Resonance line shape of an oscillating-composition well

STATEMENT

Consider an electron in a silicon-type conduction band with two valley minima at wave numbers +k0 and −k0 along the growth axis z. It is confined in a hard-wall well of width L. The composition of the well oscillates along z and gives the electron the potential energy

U(z) = A cos(qz + φ), with A > 0 and q > 0.

To first order in A, with intervalley scattering by the walls left out and the near-resonant Fourier component of U kept, the lowest subband splits into a valley doublet with separation

E_v(q) = A |G(y)|,
G(y) = sin y / [y (1 − y²/π²)],
y = (q − 2k0) L/2.

At y = 0 and y = ±π the function G takes its limits, 1 and 1/2. The line has these properties:

(a) The peak has height A and lies at q = 2k0, which is the period λ0 = π/k0.
(b) Half of the peak height is reached at q = 2k0 ± 2π/L. The full width at half maximum is 4π/L in q.
(c) The splitting vanishes at q = 2k0 ± 2πn/L with n = 2, 3, 4, and so on, as far as q stays positive.
(d) Neither the height nor the shape depends on the phase φ.

The half width relative to the peak position is (2π/L)/(2k0) = λ0/L. A well that holds N = L/λ0 resonant periods therefore has a relative half width of 1/N.

PREMISES AND CONVENTIONS

1. Valley states. The well occupies −L/2 < z < L/2. The two basis states of the lowest subband are

⟨z|+⟩ = F(z) exp(ik0z) and ⟨z|−⟩ = F(z) exp(−ik0z),

with the same real envelope F in both valleys. The lattice-periodic parts of the Bloch functions are replaced by one in all matrix elements, and the two states are treated as orthonormal. Spin and the other valleys are left out.

2. Envelope. The hard-wall ground state is F(z) = √(2/L) cos(πz/L) inside the well and zero outside.

3. Walls. The walls fix F, but their own matrix element between the two valleys is set to zero.

4. Composition. The Ge fraction depends on z alone: x(z) = x̄ + x1 cos(qz + φ), with 0 < x1 ≤ x̄. Random alloy disorder is left out. The band edge is linear in x with a slope s > 0, so that A = s x1. The constant part s x̄ moves both valleys by the same energy and is absorbed in the energy zero.

5. Weak modulation. U is treated by first-order degenerate perturbation theory within the lowest subband.

6. Near resonance. Of the two Fourier components of U, the one that carries wave number q − 2k0 in the intervalley element is kept. Step 3 bounds the other one.

The motion in the plane of the well has the same normalised wave function in both valleys. Since U depends on z alone, that factor integrates to one and drops out.

PROOF

Step 1. The splitting is twice the intervalley element.

In the basis |+⟩, |−⟩ the perturbation has equal diagonal elements, because the factors exp(±ik0z) cancel in the probability density:

⟨+|U|+⟩ = ⟨−|U|−⟩ = ∫ F² U dz.

The off-diagonal element is

Δ = ⟨+|U|−⟩ = ∫ F(z)² exp(−2ik0z) U(z) dz,

and ⟨−|U|+⟩ is its complex conjugate. Let E0 be the common diagonal energy, including the subband energy. The secular equation is (E0 − E)² − |Δ|² = 0, so

E = E0 ± |Δ| and E_v = 2|Δ|.

Step 2. The cosine gives two Fourier components of the density.

Write the cosine as half the sum of two exponentials:

U(z) = (A/2) [exp(iqz + iφ) + exp(−iqz − iφ)].

Define the Fourier transform of the envelope density,

S(p) = ∫ F(z)² exp(ipz) dz.

The density is real and even in z, so S is real and S(−p) = S(p). Insertion into Δ gives

Δ = (A/2) [exp(iφ) S(q − 2k0) + exp(−iφ) S(q + 2k0)].

Step 3. The Fourier transform has a closed form.

With cos²θ = (1 + cos 2θ)/2 the density is

F(z)² = (1/L) [1 + cos(2πz/L)].

Set y = pL/2. The constant part contributes

(1/L) ∫ cos(pz) dz = (2/(pL)) sin(pL/2) = sin y / y.

For the second part put b = 2π/L and use 2 cos(bz) cos(pz) = cos((p + b)z) + cos((p − b)z). Integration from −L/2 to L/2 gives

(1/L) ∫ cos(bz) cos(pz) dz = (1/L) [sin(y + π)/(p + b) + sin(y − π)/(p − b)].

Both sines equal −sin y. The sum of the fractions is 1/(p + b) + 1/(p − b) = 2p/(p² − b²), and with p = 2y/L and b = 2π/L this is L y/(y² − π²). The second part is therefore −y sin y/(y² − π²). Adding the two parts,

S = sin y [1/y − y/(y² − π²)]
  = sin y · (y² − π² − y²) / [y (y² − π²)]
  = sin y · π² / [y (π² − y²)]
  = sin y / [y (1 − y²/π²)] = G(y).

The divisions assumed y ≠ 0 and y ≠ ±π. The integral S is continuous in p, so its values at these points are the limits of G.

The non-resonant component has the argument Y = (q + 2k0)L/2. For Y > π, the inequality |sin Y| ≤ 1 gives

|G(Y)| ≤ π² / [Y (Y² − π²)].

By the triangle inequality, dropping this component changes 2|Δ| by at most A|G(Y)|. What remains is

Δ = (A/2) exp(iφ) G(y), with y = (q − 2k0)L/2,

and Step 1 gives E_v = 2|Δ| = A|G(y)|. The phase φ has disappeared from the modulus. This proves the line shape and property (d).

The same transform measures the overlap of the two basis states, which premise 1 sets to zero. It is ⟨+|−⟩ = S(2k0) = G(k0L), and for k0L > π its modulus is at most π²/[k0L ((k0L)² − π²)].

Step 4. Peak, half width and zeros follow from a product.

Euler's product for the sine is

sin y / y = (1 − y²/π²)(1 − y²/(4π²))(1 − y²/(9π²)) ···

The denominator of G removes the first factor:

G(y) = ∏ (1 − y²/(n²π²)), n = 2, 3, 4, ...

For |y| < 2π every factor is positive and falls as |y| grows. Hence G falls strictly from 1 at y = 0 to 0 at |y| = 2π. For |y| ≥ 2π,

|G(y)| = |sin y| / [|y| (y²/π² − 1)] ≤ 1/(2π · 3) = 1/(6π),

which is less than 1/2. The maximum of |G| over all y is thus 1, reached at y = 0 alone. This is q = 2k0, and the period is 2π/q = π/k0, as property (a) states.

At |y| = π the product becomes ∏ (1 − 1/n²). Each factor is (n − 1)(n + 1)/n², so the product from n = 2 to n = M telescopes to (M + 1)/(2M), which tends to 1/2. Since G falls strictly for |y| < 2π and |G| stays below 1/2 beyond, |G| equals 1/2 at y = ±π and nowhere else. From q − 2k0 = 2y/L the half-height points are q = 2k0 ± 2π/L. This is property (b).

The factor with index n vanishes at |y| = nπ. The zeros of G are therefore at |y| = 2π, 3π, 4π, and so on, or q − 2k0 = ±2πn/L with n ≥ 2. This is property (c).

Near the peak, sin y/y = 1 − y²/6 + ... and 1/(1 − y²/π²) = 1 + y²/π² + ..., so that

G(y) = 1 − (1/6 − 1/π²) y² + terms of fourth order.

A small error in the period thus lowers the splitting in second order.

Step 5. The line can be written in terms of the period.

With q = 2π/λ and k0 = π/λ0,

y = πL (1/λ − 1/λ0).

If the period is λ = λ0(1 + d), then

y = −k0L d/(1 + d).

For L > λ0 the half-height points y = ±π lie at

λ = λ0 / (1 ± λ0/L).

They are not symmetric about λ0, although the line is symmetric in q.

Step 6. The two states of the doublet sit at opposite phases of the composition.

The state (|+⟩ + exp(iθ)|−⟩)/√2 has the first-order energy E0 + Re[Δ exp(iθ)]. The upper state has θ = −arg Δ, and the lower state has θ larger by π. Their densities are

F(z)² [1 ± cos(2k0z + arg Δ)],

with the plus sign for the upper state. For |y| < 2π, G is positive and arg Δ = φ. At q = 2k0 the upper state then has its density maxima, apart from the slow factor F², where U is largest, and the lower state has them where U is smallest.

Step 7. The spacing of the subbands sets a limit on A.

Let m be the electron mass along z. The hard-wall levels are E_n = ħ²π²n²/(2mL²), with real orthonormal envelopes F_n and F_1 = F. The near-resonant component couples level n in one valley to level n′ in the other through

⟨+,n|U|−,n′⟩ = (A/2) exp(iφ) ∫ F_n F_n′ exp[i(q − 2k0)z] dz.

At q = 2k0 the exponential in the integral is one, and orthonormality leaves the terms with n = n′. Each subband then splits by itself into E_n + A/2 and E_n − A/2. Within the near-resonant model the peak value E_v = A therefore holds beyond first order. The first doublet consists of the two lowest levels of the well if E_1 + A/2 < E_2 − A/2, that is, if

A < E_2 − E_1 = 3ħ²π²/(2mL²).

Away from q = 2k0 the integrals with n ≠ n′ need not vanish, and A|G(y)| is the first-order result. The matrix with these elements and the diagonal energies E_n gives a test of that order.

ILLUSTRATION: A WELL WITH A FEW PERCENT OF Ge

Take a model Si-type well of width L = 10 nm with a mean Ge fraction x̄ = 5 percent and a modulation amplitude x1 = 0.5 percent. The assumed parameters are a valley wave number k0 = 9.8 nm⁻¹, a band-edge slope s = 0.5 eV per unit Ge fraction, and a mass along z of 0.9 free-electron masses. The numbers below belong to this model.

Resonant period. λ0 = π/k0 = 0.321 nm. The well holds L/λ0 = 31.2 periods.

Peak splitting. The amplitude is A = s x1 = 2.50 meV, and at λ = λ0 the splitting is E_v = 2.50 meV. The mean composition shifts both valleys together by s x̄ = 25 meV and does not enter the splitting.

Width. The relative half width in q is λ0/L = 3.21 percent. The splitting falls to half its peak, 1.25 meV, at the periods 0.3106 nm and 0.3312 nm.

Halving the well width broadens the resonance but leaves its peak at λ0 and its height A unchanged. The curves show the first-order splitting E_v = A|G(y)| against the period λ for L = 10 nm and L = 5 nm, with A = 2.50 meV and k0 = 9.8 nm⁻¹ held fixed. Each line crosses the level A/2 once on either side of λ0, and beyond its first zeros only weak side lobes remain.

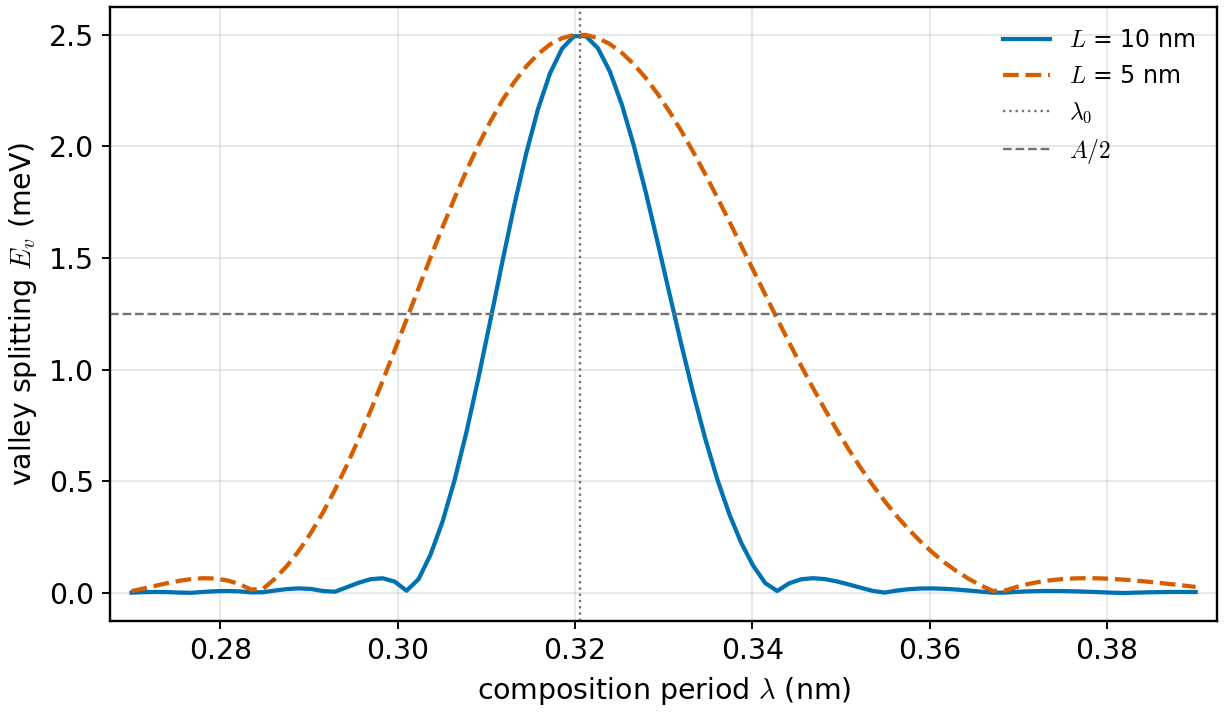

Detuned periods. For a period longer than λ0 by the stated fraction d, Step 5 gives y and the line shape gives E_v:

d = 0: y = 0, G = 1, E_v = 2.50 meV
d = 1 percent: y = −0.970, G = 0.940, E_v = 2.35 meV
d = 2 percent: y = −1.92, G = 0.781, E_v = 1.95 meV
d = 3 percent: y = −2.85, G = 0.569, E_v = 1.42 meV

Dropped terms. At d = 3 percent, where the bound of Step 3 is largest among these rows, the non-resonant component changes E_v by at most 1.4 × 10⁻⁶ times A. The overlap of the two valley states is at most 1.0 × 10⁻⁵ in modulus.

Subband limit. The spacing is E_2 − E_1 = 12.5 meV, and A is 0.20 of it, so the doublet consists of the two lowest levels at resonance. As a test away from resonance, the matrix of Step 7 was diagonalised with three subbands in each valley at d = 3 percent. The separation of its two lowest levels differs from A|G(y)| by 0.78 percent.

The condition A < E_2 − E_1 allows modulation amplitudes up to x1 = 2.51 percent in this well. Modulation to the full depth, x1 = x̄, would give A = 25 meV. This exceeds the spacing, and the lower level of the second subband would then lie below the upper level of the first. At the chosen amplitude of 0.5 percent the valley splitting at the resonant period is 2.50 meV.